\section{Leakage of a forced stack of two half-width devices}

\subsection{Circuit, conventions and result}

An n-channel device of width $W$ has its source, gate and body at ground and its drain at the supply voltage $V_{DD}$. Its leakage current is $I_W$. A forced stack replaces it by two equal devices in series, each of width $W/2$ and of the original channel length. Both gates and both bodies are at ground. The source of the bottom device is at ground, the drain of the top device is at $V_{DD}$, and the node between them settles at the voltage $V_M$.

Drain current is counted positive from drain to source, and $V_{GS}$ and $V_{DS}$ are measured from the source of the device concerned. The thermal voltage is $\phi_t=kT/q$. The subthreshold swing $S$ is the change of $V_{GS}$ that changes the current tenfold at fixed $V_{DS}$. The coefficient $\eta>0$ of drain-induced barrier lowering (DIBL) is the fall of threshold voltage per unit rise of $V_{DS}$.

Four premises are common to both derivations. Current is proportional to width. There is no body effect, so the current of a device of given width depends on $V_{GS}$ and $V_{DS}$ alone. Gate and junction currents at the middle node are set to zero, so in the steady state both devices carry the same current $I_{st}$. The middle node lies well above the thermal voltage, $V_M\gg\phi_t$.

Let $I_{W/2}$ be the leakage of one half-width device that stands alone between ground and $V_{DD}$ with its gate at ground. Two ratios must be kept apart:
\begin{equation}
X=\frac{I_{W/2}}{I_{st}},\qquad R=\frac{I_W}{I_{st}}=2X .
\label{eq:ratios}
\end{equation}
The ratio $X$ compares the stack with one of its own devices. The ratio $R$ compares it with the full-width device that it replaces, and the factor 2 follows from the proportionality to width. The result to be derived is
\begin{equation}
V_M=\frac{\eta V_{DD}}{1+2\eta},\qquad
X=10^{\,\frac{\eta V_{DD}}{S}\,\frac{1+\eta}{1+2\eta}},\qquad R=2X .
\label{eq:result}
\end{equation}

\subsection{First derivation: current balance with an explicit law}

Let a device of width $w$ obey the subthreshold law
\begin{equation}
I=Jw\,10^{(V_{GS}-V_{T0}+\eta V_{DS})/S}\left(1-e^{-V_{DS}/\phi_t}\right),
\label{eq:law}
\end{equation}
where $V_{T0}$ is the threshold voltage extrapolated to $V_{DS}=0$ and $J$ is a constant current per width. The bottom device has $V_{GS}=0$ and $V_{DS}=V_M$. The top device has $V_{GS}=-V_M$ and $V_{DS}=V_{DD}-V_M$. Equal currents and equal widths give
\begin{equation}
10^{\eta V_M/S}\left(1-e^{-V_M/\phi_t}\right)
=10^{[-V_M+\eta(V_{DD}-V_M)]/S}\left(1-e^{-(V_{DD}-V_M)/\phi_t}\right).
\label{eq:balance}
\end{equation}
As $V_M$ goes from 0 to $V_{DD}$, the left side rises from zero and the right side falls to zero. Equation \eqref{eq:balance} therefore has one solution.

For $V_M\gg\phi_t$ and $V_{DD}-V_M\gg\phi_t$ both brackets are replaced by one. The exponents must then be equal:
\begin{equation}
\eta V_M=-V_M+\eta\,(V_{DD}-V_M).
\label{eq:exponents}
\end{equation}
Collecting the terms in $V_M$ gives $(1+2\eta)V_M=\eta V_{DD}$, which is the node voltage in \eqref{eq:result}. The voltage across the top device is
\begin{equation}
V_{DD}-V_M=\frac{1+\eta}{1+2\eta}\,V_{DD}=\frac{1+\eta}{\eta}\,V_M .
\label{eq:top}
\end{equation}
It exceeds $V_M$, so the second condition follows from the first.

The bottom device now gives the stack current, and the same law at $V_{DS}=V_{DD}$ gives the current of the lone half-width device:
\begin{equation}
I_{st}=\frac{JW}{2}\,10^{(-V_{T0}+\eta V_M)/S},\qquad
I_{W/2}=\frac{JW}{2}\,10^{(-V_{T0}+\eta V_{DD})/S}.
\label{eq:currents}
\end{equation}
Their ratio is
\begin{equation}
X=10^{\eta(V_{DD}-V_M)/S},
\label{eq:xbottom}
\end{equation}
and inserting \eqref{eq:top} gives $X$ in \eqref{eq:result}. Doubling it according to \eqref{eq:ratios} completes the first derivation.

The top device yields the same ratio. Relative to the lone device it loses $V_M$ of gate drive and $\eta V_M$ of barrier lowering, so that
\begin{equation}
X=10^{(1+\eta)V_M/S}.
\label{eq:xtop}
\end{equation}
By \eqref{eq:top}, $(1+\eta)V_M=\eta(V_{DD}-V_M)$, and \eqref{eq:xbottom} and \eqref{eq:xtop} agree.

\subsection{Second derivation: a symmetric state and a gate sweep}

This route uses no explicit current law. It starts from a bias at which symmetry fixes the node voltage, and it reaches the off state by integrating small changes. Define the transconductance $g_m=\partial I/\partial V_{GS}$ and the output conductance $g_d=\partial I/\partial V_{DS}$. At drain voltages well above $\phi_t$, the definitions of $S$ and $\eta$ give
\begin{equation}
g_m=\frac{\ln 10}{S}\,I,\qquad g_d=\eta\,g_m .
\label{eq:slopes}
\end{equation}

\emph{The symmetric state.} Keep the bottom gate at ground and hold the top gate at a voltage $V_G$. For $V_G=V_{DD}/2$, a node voltage of $V_{DD}/2$ gives both devices $V_{GS}=0$ and $V_{DS}=V_{DD}/2$. Equal devices under equal bias carry equal currents, so this state satisfies the current balance. It is the only such state if the current rises with both $V_{GS}$ and $V_{DS}$, because raising the node then increases the bottom current and decreases the top current. Call the common current $I_{sym}$.

\emph{The sweep.} Change the top gate by $\mathrm{d}V_G$. With subscripts $B$ and $T$ for bottom and top, the change of the common current is
\begin{equation}
\mathrm{d}I=g_{dB}\,\mathrm{d}V_M
=g_{mT}\,(\mathrm{d}V_G-\mathrm{d}V_M)-g_{dT}\,\mathrm{d}V_M .
\label{eq:increment}
\end{equation}
Solving for the node voltage gives
\begin{equation}
\frac{\mathrm{d}V_M}{\mathrm{d}V_G}=\frac{g_{mT}}{g_{mT}+g_{dT}+g_{dB}}=\frac{1}{1+2\eta}.
\label{eq:follow}
\end{equation}
The last step uses \eqref{eq:slopes}: the two devices carry the same current, so they have the same $g_m$ and the same $g_d$. The slope is constant, and lowering the top gate from $V_{DD}/2$ to ground leads to
\begin{equation}
V_M=\frac{V_{DD}}{2}-\frac{1}{1+2\eta}\,\frac{V_{DD}}{2}=\frac{\eta V_{DD}}{1+2\eta}.
\label{eq:node2}
\end{equation}

\emph{The current during the sweep.} Divide the first equality in \eqref{eq:increment} by $I$ and use \eqref{eq:slopes} and \eqref{eq:follow}:
\begin{equation}
\frac{\mathrm{d}\log_{10}I}{\mathrm{d}V_G}=\frac{\eta}{S}\,\frac{\mathrm{d}V_M}{\mathrm{d}V_G}=\frac{\eta}{S(1+2\eta)} .
\label{eq:logslope}
\end{equation}
Integration over the same sweep gives
\begin{equation}
\log_{10}\frac{I_{sym}}{I_{st}}=\frac{\eta V_{DD}}{2S(1+2\eta)} .
\label{eq:leg1}
\end{equation}

\emph{The lone device.} In the symmetric state the bottom device has its gate at ground and $V_{DS}=V_{DD}/2$. Taken alone and raised to $V_{DS}=V_{DD}$, it becomes the reference device. Since $\partial\log_{10}I/\partial V_{DS}=\eta/S$,
\begin{equation}
\log_{10}\frac{I_{W/2}}{I_{sym}}=\frac{\eta V_{DD}}{2S}.
\label{eq:leg2}
\end{equation}
The sum of \eqref{eq:leg1} and \eqref{eq:leg2} is
\begin{equation}
\log_{10}X=\frac{\eta V_{DD}}{2S}\left(1+\frac{1}{1+2\eta}\right)
=\frac{\eta V_{DD}}{S}\,\frac{1+\eta}{1+2\eta}.
\label{eq:sum}
\end{equation}
With $R=2X$ this is again \eqref{eq:result}. The node falls steadily from $V_{DD}/2$ to its final value, while the drain voltages of the top device and of the lone device never drop below $V_{DD}/2$. The smallest drain voltage met on this route is therefore the final $V_M$, and $V_M\gg\phi_t$ covers every step.

\subsection{Finite node voltage and a numerical case}

The first derivation also yields the leading correction for a finite ratio $V_M/\phi_t$. Let $V_M$ denote the value in \eqref{eq:result}, let $V_M'$ be the solution of \eqref{eq:balance} with its brackets, and put $\varepsilon=e^{-V_M/\phi_t}$. By \eqref{eq:top}, the exponential in the top bracket is $\varepsilon^{1+1/\eta}$ at leading order, and that of the lone device is $\varepsilon^{2+1/\eta}$. Both are of higher than first order in $\varepsilon$. The logarithm of \eqref{eq:balance} then gives, to first order at fixed $\eta$ and $S/\phi_t$,
\begin{equation}
V_M'-V_M=\frac{S}{\ln 10}\,\frac{\varepsilon}{1+2\eta}.
\label{eq:shift}
\end{equation}
The logarithm of the bottom current changes by $\eta\varepsilon/(1+2\eta)$ through this shift and by $-\varepsilon$ through the bracket. The reduction $R'$ with the brackets kept is therefore
\begin{equation}
R'=R\left(1+\frac{1+\eta}{1+2\eta}\,\varepsilon\right).
\label{eq:correction}
\end{equation}

Take a model stack at $V_{DD}=1.2$~V and $T=300$~K with an assumed DIBL coefficient $\eta=0.15$ and an assumed swing $S=100$~mV per decade. Equation \eqref{eq:result} places the middle node at 138~mV, which is 5.36 thermal voltages. The top device loses 138~mV of gate drive and 20.8~mV of barrier lowering, which together amount to 1.59 decades of current. In the second derivation the same total arises as 0.900 decades from the lone device and 0.692 decades from the gate sweep.

The stack thus leaks 39.1 times less than one of its half-width devices and 78.2 times less than the full-width device that it replaces. A numerical solution of \eqref{eq:balance} with both brackets gives a node voltage of 139~mV and a reduction $R'=78.5$. This reduction is larger than $R$ by 0.42 per cent, and \eqref{eq:correction} predicts 0.42 per cent.

\subsection{What each route assumes}

Both routes rest on the four common premises, on equal devices and on grounded gates in the final state. Since $V_M$ is set by $\eta V_{DD}$, the condition $V_M\gg\phi_t$ reads
\begin{equation}
\frac{\eta V_{DD}}{1+2\eta}\gg\frac{kT}{q}.
\label{eq:condition}
\end{equation}
At fixed $V_{DD}$ and temperature it fails as $\eta\to0$, so \eqref{eq:result} may not be continued to a device without DIBL.

This failure as $\eta\to0$ appears when the reduction $R'$ from the full balance \eqref{eq:balance} is plotted with $R$ from \eqref{eq:result} against $\eta$, at fixed $V_{DD}=1.2$~V, $T=300$~K and $S=100$~mV per decade. The curves nearly coincide at the larger values of $\eta$ and separate towards $\eta=0$, where $R$ falls to 2 and $R'$ stays above it. The vertical line marks the coefficient at which the node voltage in \eqref{eq:result} equals $\phi_t$.

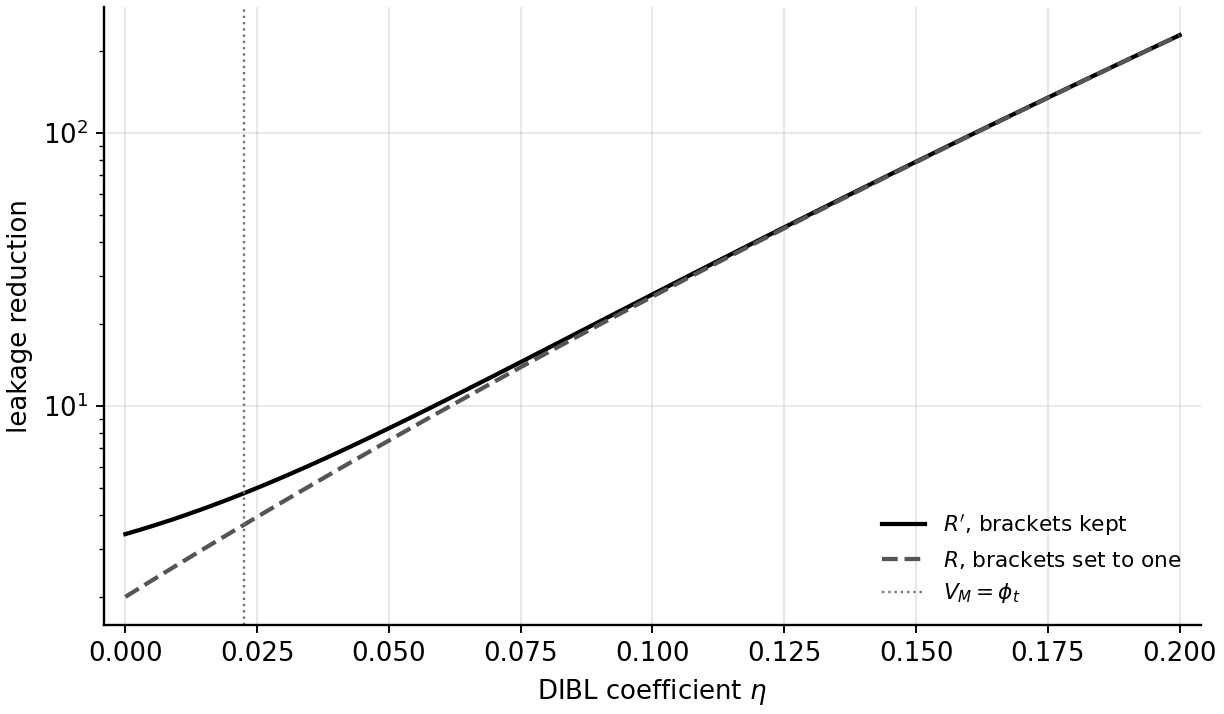

The first route assumes the law \eqref{eq:law}, with one set of constants $J$, $V_{T0}$, $\eta$ and $S$, at three bias points: those of the bottom device, the top device and the lone device. It needs no information about states between them. In return it gives the currents themselves through \eqref{eq:currents}, and its drain factor supplies the correction \eqref{eq:correction}.

The second route assumes no value of $J$ or $V_{T0}$ and no closed form of the current. It requires that the current be a smooth function of $V_{GS}$ and $V_{DS}$, that it rise with both, and that the slopes \eqref{eq:slopes} hold with constant $\eta$ and $S$ along the gate sweep and along the drain sweep of the lone device. It gives current ratios but no absolute current. The symmetric starting point needs neither constant slopes nor a large drain voltage, because it follows from the equality of the devices and the monotonic current. If the slopes vary with bias, the first equality in \eqref{eq:follow} still holds and can be integrated with the conductances of the two devices at each step.